\section*{Question}

\textbf{Rotational line strengths of a $^2\Pi$ state between Hund's cases (a) and (b)}

I am modelling far-infrared absorption by an OH-like radical in a process plasma. With Hund's case (a) wavefunctions the permanent dipole conserves $\Omega$, so I get no transitions between the $^2\Pi_{3/2}$ and $^2\Pi_{1/2}$ ladders. I would like to keep the ratio of the spin--orbit constant to the rotational constant arbitrary. What are the strengths of the $\Lambda$-doublet lines and of the cross-ladder lines then? Do the cross-ladder lines add to the total strength out of a level, or take a share of it? I am after a derivation with the conventions stated, and numbers for the lines out of the lowest level.

\section*{Answer}

They take a share of it. Rotation mixes $|\Omega|=3/2$ with $|\Omega|=1/2$ at fixed $J$, which opens the cross-ladder lines, while the total from each level stays $\mu^2(2J+1)$, where $\mu$ is the permanent dipole moment.

\subsection*{Premises and conventions}

Take a heteronuclear diatomic molecule in one vibrational level of a $^2\Pi$ electronic state. Couplings to other electronic or vibrational states, centrifugal distortion, spin--rotation coupling, nuclear spin and external fields are left out. Angular momenta are in units of $\hbar$, and energies are wavenumbers.

The body-fixed $z$ axis lies along the bond. The projections on it of the orbital, spin and total angular momenta $\mathbf L$, $\mathbf S$, $\mathbf J$ are $\Lambda=\pm1$, $\Sigma=\pm\frac12$ and $\Omega=\Lambda+\Sigma$. The signed $\Omega$ fixes both $\Lambda$ and $\Sigma$, so the case (a) basis can be written
\begin{equation}
|\Omega JM\rangle=|\Lambda\rangle|\Sigma\rangle\sqrt{\frac{2J+1}{8\pi^2}}\;D^{J*}_{M\Omega},
\end{equation}
where $D^J$ is the Wigner rotation matrix of the Euler angles and $M$ is the space-fixed projection. Clebsch--Gordan coefficients have Condon--Shortley phases.

The Hamiltonian is
\begin{equation}
H=AL_zS_z+B(R_x^2+R_y^2),\qquad \mathbf R=\mathbf J-\mathbf L-\mathbf S,
\label{eq:H}
\end{equation}
with constants $A$ and $B>0$, and $Y=A/B$.

The transitions are of electric dipole type. The dipole components perpendicular to the bond change $\Lambda$ by one unit, so they have no elements within the $\Pi$ state. The axial component has the same mean value $\mu$ for $\Lambda=\pm1$, because reflection in a plane through the axis interchanges these two functions. The space-fixed spherical components are therefore $\mu_q=\mu D^{1*}_{q0}$, with $q=0,\pm1$.

A \emph{level} means the $2J+1$ states of one energy, one $J$ and one parity. The strength of the line between levels $i$ and $f$ is
\begin{equation}
\mathcal S=\sum_{M,M',q}\bigl|\langle f,M'|\mu_q|i,M\rangle\bigr|^2 .
\label{eq:def}
\end{equation}
It is symmetric in $i$ and $f$, since the dipole is Hermitian.

\subsection*{1. The Hamiltonian matrix}

Expand the squares in \eqref{eq:H}. Terms linear in $L_x$ or $L_y$ change $\Lambda$ by one unit and drop out. The term $B(L_x^2+L_y^2)$ shifts all levels equally and is absorbed in the zero of energy. With $J_\pm=J_x\pm iJ_y$ and $S_\pm=S_x\pm iS_y$, what remains is
\begin{equation}
H=AL_zS_z+B\bigl(\mathbf J^2-J_z^2+\mathbf S^2-S_z^2\bigr)-B\bigl(J_+S_-+J_-S_+\bigr).
\end{equation}
The diagonal elements are $A\Lambda\Sigma+B[J(J+1)-\Omega^2+\frac12]$. The body-fixed components of $\mathbf J$ obey commutation rules of reversed sign, so $J_-$ raises $\Omega$:
\begin{equation}
\langle\Omega+1|J_-|\Omega\rangle=\sqrt{J(J+1)-\Omega(\Omega+1)},\qquad
\langle\tfrac12|S_+|{-\tfrac12}\rangle=1 .
\end{equation}
Thus $J_-S_+$ raises $\Omega$ and $\Sigma$ together at fixed $\Lambda$. It connects $\Omega=\frac12$ with $\frac32$, and $-\frac32$ with $-\frac12$, and in both cases the element of $H$ is $-B\sqrt\kappa$, where
\begin{equation}
\kappa=J(J+1)-\tfrac34=(J+\tfrac12)^2-1 .
\end{equation}
For $J\ge\frac32$ the blocks $\Lambda=+1$ and $\Lambda=-1$ are then identical. In the order $|\Omega|=\frac32,\frac12$ each reads
\begin{equation}
\frac HB=\kappa\begin{pmatrix}1&0\\0&1\end{pmatrix}
+\begin{pmatrix}\frac12(Y-2)&-\sqrt\kappa\\-\sqrt\kappa&-\frac12(Y-2)\end{pmatrix}.
\label{eq:matrix}
\end{equation}

Space inversion reverses the three projections, with a phase that alternates with $J$. Choose the electronic phases so that it takes $|\Omega JM\rangle$ into $(-1)^{J-1/2}|{-\Omega},JM\rangle$. The functions of parity $p=\pm1$ are
\begin{equation}
|\Omega JMp\rangle=\frac{|\Omega JM\rangle+p\,(-1)^{J-1/2}|{-\Omega},JM\rangle}{\sqrt2},
\qquad \Omega=\tfrac32,\tfrac12 .
\label{eq:parity}
\end{equation}
In these functions, and in all sums and averages below, $\Omega$ is positive. Because the two blocks are identical, \eqref{eq:matrix} is also the matrix for either parity. The two parities form the $\Lambda$ doublet. They are degenerate under the premises, which therefore give the strength of the line between them but no splitting.

\subsection*{2. Energies and mixing weights}

Define $X$ and an angle $0\le\theta\le\pi/2$ by
\begin{equation}
X=\sqrt{(Y-2)^2+4\kappa},\qquad \cos2\theta=-\frac{Y-2}{X},\qquad \sin2\theta=\frac{2\sqrt\kappa}{X}.
\end{equation}
The traceless part of \eqref{eq:matrix} becomes
\begin{equation}
-\frac X2\begin{pmatrix}\cos2\theta&\sin2\theta\\ \sin2\theta&-\cos2\theta\end{pmatrix}.
\end{equation}
Write $c=\cos\theta$ and $s=\sin\theta$. By the angle-difference formulas, $(c,s)$ is an eigenvector with eigenvalue $-X/2$, and $(-s,c)$ is one with eigenvalue $+X/2$. Calling the lower level $F_1$ and the upper one $F_2$, we have
\begin{align}
|F_1\rangle&=c\,|\tfrac32\rangle+s\,|\tfrac12\rangle, & E_1(J)&=B\bigl(\kappa-\tfrac12X\bigr),\nonumber\\
|F_2\rangle&=-s\,|\tfrac32\rangle+c\,|\tfrac12\rangle, & E_2(J)&=B\bigl(\kappa+\tfrac12X\bigr).
\label{eq:levels}
\end{align}
The half-angle formulas give the weights:
\begin{equation}
c^2=\frac{X-(Y-2)}{2X},\qquad s^2=\frac{X+(Y-2)}{2X},\qquad cs=\frac{\sqrt\kappa}{X}.
\label{eq:weights}
\end{equation}

For $J=\frac12$ there is no $\Omega=\frac32$ function, so each parity has a single, unmixed level with $\Omega=\frac12$ and energy $B-A/2$. Setting $\kappa=0$ in \eqref{eq:levels} and \eqref{eq:weights} identifies it as $F_2$ for $Y<2$ and as $F_1$ for $Y>2$.

\subsection*{3. The general line strength}

The dipole conserves $\Lambda$ and does not act on the spin. The standard integral over three rotation matrices then gives, in the signed basis,
\begin{equation}
\langle\Omega'J'M'|\mu_q|\Omega JM\rangle
=\mu\,\delta_{\Omega'\Omega}\sqrt{\frac{2J+1}{2J'+1}}\;\langle JM,1q|J'M'\rangle\,g_{J'}(\Omega),
\label{eq:dipole}
\end{equation}
where $g_{J'}(\Omega)=\langle J\Omega,10|J'\Omega\rangle$. The triangle rule allows three values of $J'$, for which
\begin{align}
g_{J+1}&=\sqrt{\frac{(J+1)^2-\Omega^2}{(J+1)(2J+1)}},\qquad
g_J=\frac{\Omega}{\sqrt{J(J+1)}},\nonumber\\
g_{J-1}&=-\sqrt{\frac{J^2-\Omega^2}{J(2J+1)}}.
\label{eq:g}
\end{align}
These satisfy $g_{J'}(-\Omega)=(-1)^{J+1-J'}g_{J'}(\Omega)$. Between the parity functions \eqref{eq:parity}, the factor $g_{J'}$ in \eqref{eq:dipole} is therefore replaced by
\begin{equation}
\tfrac12\bigl[g_{J'}(\Omega)+pp'(-1)^{J+J'-1}g_{J'}(-\Omega)\bigr]
=\tfrac12(1-pp')\,g_{J'}(\Omega),
\end{equation}
because $2J$ is odd. Lines thus join levels of opposite parity, with a strength independent of which parity is the initial one.

Let $a_\Omega$ and $a'_\Omega$ be the coefficients in \eqref{eq:levels} of the initial and final levels. In \eqref{eq:def}, the sum of $\langle JM,1q|J'M'\rangle^2$ over $M$ and $q$ is 1 for each $M'$. The sum over $M'$ then cancels the denominator $2J'+1$, leaving
\begin{equation}
\mathcal S=\mu^2(2J+1)\Bigl[\sum_\Omega a'_\Omega a_\Omega\,g_{J'}(\Omega)\Bigr]^2 .
\label{eq:master}
\end{equation}

\subsection*{4. Lines with $\Delta J=0$}

Since $g_J$ is proportional to $\Omega$, the bracket in \eqref{eq:master} is the matrix element of $\Omega$ between the two eigenvectors, divided by $\sqrt{J(J+1)}$.

For a $\Lambda$-doublet line the two eigenvectors are the same, and the element is the mean value $\langle\Omega\rangle$. It equals $\frac32c^2+\frac12s^2=1+\frac12\cos2\theta$ in $F_1$ and $\frac32s^2+\frac12c^2=1-\frac12\cos2\theta$ in $F_2$. Hence
\begin{equation}
\boxed{\;\mathcal S_{\mathrm{doublet}}=\mu^2\langle\Omega\rangle^2\,\frac{2J+1}{J(J+1)},\qquad
\langle\Omega\rangle=1\mp\frac{Y-2}{2X}\;}
\label{eq:doublet}
\end{equation}
with the upper sign for $F_1$ and the lower sign for $F_2$.

For the cross-ladder line $F_1(J)\leftrightarrow F_2(J)$ the element is $-\frac32cs+\frac12cs=-cs$. With \eqref{eq:weights},
\begin{equation}
\boxed{\;\mathcal S_{\mathrm{cross}}=\mu^2\,\frac{(2J+1)\bigl[(J+\frac12)^2-1\bigr]}{J(J+1)\,X^2}\;}
\label{eq:cross}
\end{equation}
In either level $\Omega$ takes two values one unit apart, with probabilities $c^2$ and $s^2$, so its variance is $c^2s^2$. The doublet line therefore measures the squared mean of $\Omega$, and the cross-ladder line measures its variance.

\subsection*{5. Lines with $\Delta J=\pm1$}

By the symmetry of $\mathcal S$ it suffices to treat $J\to J+1$. Let $c',s'$ be the coefficients at $J+1$, and put
\begin{equation}
u=\sqrt{(J+1)^2-\tfrac94},\qquad v=\sqrt{(J+1)^2-\tfrac14}.
\end{equation}
Inserting $g_{J+1}$ in \eqref{eq:master} gives $\mathcal S=\mu^2T^2/(J+1)$, where
\begin{equation}
T=\begin{cases}
c'c\,u+s's\,v, & F_1(J)\to F_1(J+1),\\
s's\,u+c'c\,v, & F_2(J)\to F_2(J+1),\\
c's\,v-s'c\,u, & F_1(J)\to F_2(J+1),\\
s'c\,v-c's\,u, & F_2(J)\to F_1(J+1).
\end{cases}
\label{eq:T}
\end{equation}
The two $\Omega$ amplitudes add within a ladder and subtract between ladders.

\subsection*{6. The sum rule}

Sum \eqref{eq:master} first over the final levels at fixed $J'$. Their eigenvectors form a complete orthonormal set, so the products $a'_{\Omega_1}a'_{\Omega_2}$ sum to $\delta_{\Omega_1\Omega_2}$ and the interference terms cancel:
\begin{equation}
\sum_{f\text{ at }J'}\mathcal S=\mu^2(2J+1)\sum_\Omega a_\Omega^2\,g_{J'}(\Omega)^2 .
\end{equation}
This includes the cases in which a final function with $J'=J-1$ is missing, because $g_{J-1}$ vanishes at $\Omega=J$. Next, by \eqref{eq:g},
\begin{equation}
\sum_{J'}g_{J'}(\Omega)^2=\frac{(J+1)+J}{2J+1}
+\Omega^2\,\frac{-J+(2J+1)-(J+1)}{J(J+1)(2J+1)}=1 .
\end{equation}
Since the $a_\Omega^2$ add up to 1,
\begin{equation}
\boxed{\;\sum_f\mathcal S=\mu^2(2J+1)\;}
\label{eq:sum}
\end{equation}
for every level and every $Y$. The sum includes upward lines, downward lines and the line to the doublet partner.

\subsection*{7. The two Hund limits}

As $|Y|\to\infty$ at fixed $J$, the ratio $|Y-2|/X$ tends to 1 and the mixing disappears. For $Y\to-\infty$, $\langle\Omega\rangle$ tends to $\frac32$ in $F_1$ and to $\frac12$ in $F_2$; for $Y\to+\infty$ the two are interchanged. The strength \eqref{eq:cross} falls as $Y^{-2}$, and the cross-ladder amplitudes in \eqref{eq:T} vanish too. This is your case (a) result.

At $Y=0$ we have $X=2J+1$, and the energies become $B[N(N+1)-1]$, with $N=J-\frac12$ for $F_1$ and $N=J+\frac12$ for $F_2$. These are the case (b) levels of the spinless angular momentum $\mathbf N=\mathbf J-\mathbf S$. The line $F_1(J)\to F_2(J+1)$ would have $\Delta N=2$. Its amplitude vanishes, because $c's\,v=s'c\,u=u/2$ at $Y=0$, as the dipole rule $|\Delta N|\le1$ requires.

\subsection*{8. Far-infrared lines of an OH-like model}

Take a model radical with the assumed parameters $A=-140$~cm$^{-1}$, $B=18.5$~cm$^{-1}$ and $\mu=1.7$~D. All numbers below belong to this model. Here $Y=-7.57$, so $F_1$ is the ladder of mainly $^2\Pi_{3/2}$ character and the $J=\frac12$ level belongs to $F_2$.

For $J\ge\frac32$ we have $X>1$ and $dE_1/d\kappa=B(1-1/X)>0$, so the $F_1$ ladder rises with $J$. The level $F_2(\frac12)$ lies 127.1~cm$^{-1}$ above $F_1(\frac32)$, which is therefore the lowest level.

At $J=\frac32$ the formulas give $X=10.18$, $s^2=0.0299$ and, in $F_1$, $\langle\Omega\rangle=1.470$. At $J=\frac52$ they give $X'=11.11$ and $s'^2=0.0696$. Five lines start from each parity component of $F_1(\frac32)$. Their strengths follow from \eqref{eq:doublet}, \eqref{eq:cross} and \eqref{eq:T}; for the line to $F_2(\frac12)$, use the last case of \eqref{eq:T} with the unmixed $J=\frac12$ level as the initial one.

The wavenumber $\tilde\nu$ of a line is the difference of the energies \eqref{eq:levels}, and its wavelength is $\lambda=1/\tilde\nu$. The rate of spontaneous emission on that line, from an upper level of angular momentum $J_{\mathrm u}$, is the Einstein coefficient (in SI units)
\begin{equation}
\Gamma=\frac{16\pi^3\tilde\nu^3\,\mathcal S}{3\varepsilon_0h\,(2J_{\mathrm u}+1)} .
\end{equation}
In the table, $c$, $s$, $X$ and $\langle\Omega\rangle$ refer to $J=\frac32$, and primes to $J=\frac52$.

\begin{center}
\begin{tabular}{lccccc}
\hline
Final level & $\lambda$ ($\mu$m) & $\mathcal S/\mu^2$ & Value & Case (a) & $\Gamma$ (s$^{-1}$)\\
\hline
$F_1(\frac32)$ & -- & $\frac{16}{15}\langle\Omega\rangle^2$ & 2.3054 & $12/5$ & --\\
$F_1(\frac52)$ & 119.3 & $\frac25(2c'c+\sqrt6\,s's)^2$ & 1.6189 & $8/5$ & 0.144\\
$F_2(\frac12)$ & 78.7 & $\frac43s^2$ & 0.0398 & 0 & 0.037\\
$F_2(\frac32)$ & 53.1 & $16/(5X^2)$ & 0.0309 & 0 & 0.047\\
$F_2(\frac52)$ & 34.6 & $\frac25(\sqrt6\,c's-2s'c)^2$ & 0.0050 & 0 & 0.018\\
\hline
Sum & & & 4.0000 & 4 & \\
\hline
\end{tabular}
\end{center}

The line at 119~$\mu$m stays within the $F_1$ ladder. Its strength is 41 times that of the cross-ladder line at 79~$\mu$m and 52 times that of the one at 53~$\mu$m. The factor $\tilde\nu^3/(2J_{\mathrm u}+1)$ reduces the corresponding ratios of emission rates to 3.9 and 3.1.

Relative to case (a), the doublet line loses $0.0946\,\mu^2$. Of this, $0.0757\,\mu^2$ goes to the three cross-ladder lines and $0.0189\,\mu^2$ to the line at 119~$\mu$m, so the total remains $4\mu^2$, as \eqref{eq:sum} requires for $J=\frac32$.

The ratio $Y=A/B$ alone decides how this total is shared, and the figure follows the strengths out of $F_1(\frac32)$ from near case (a) on the left, through the model at $Y=-7.57$, to case (b) at $Y=0$. The doublet line weakens from its case (a) limit of $\frac{12}{5}\mu^2$ to $\frac53\mu^2$, while the line to $F_1(\frac52)$ grows from $\frac85\mu^2$ to $\frac95\mu^2$ and the three cross-ladder lines together grow from zero to $\frac{8}{15}\mu^2$. At every $Y$ the three curves add up to $4\mu^2$.

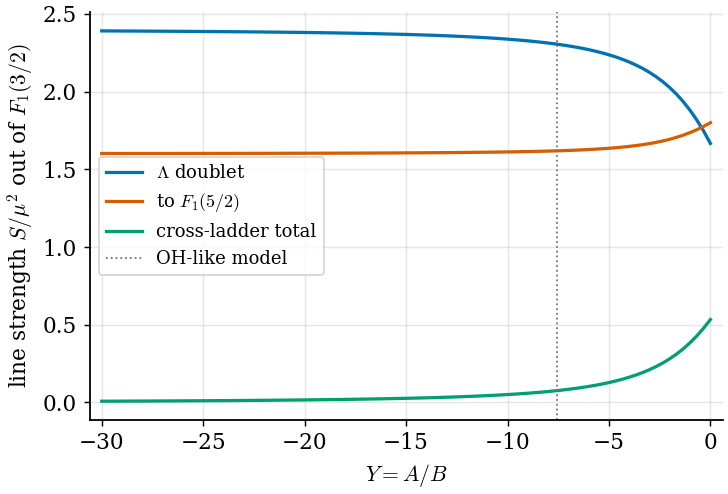

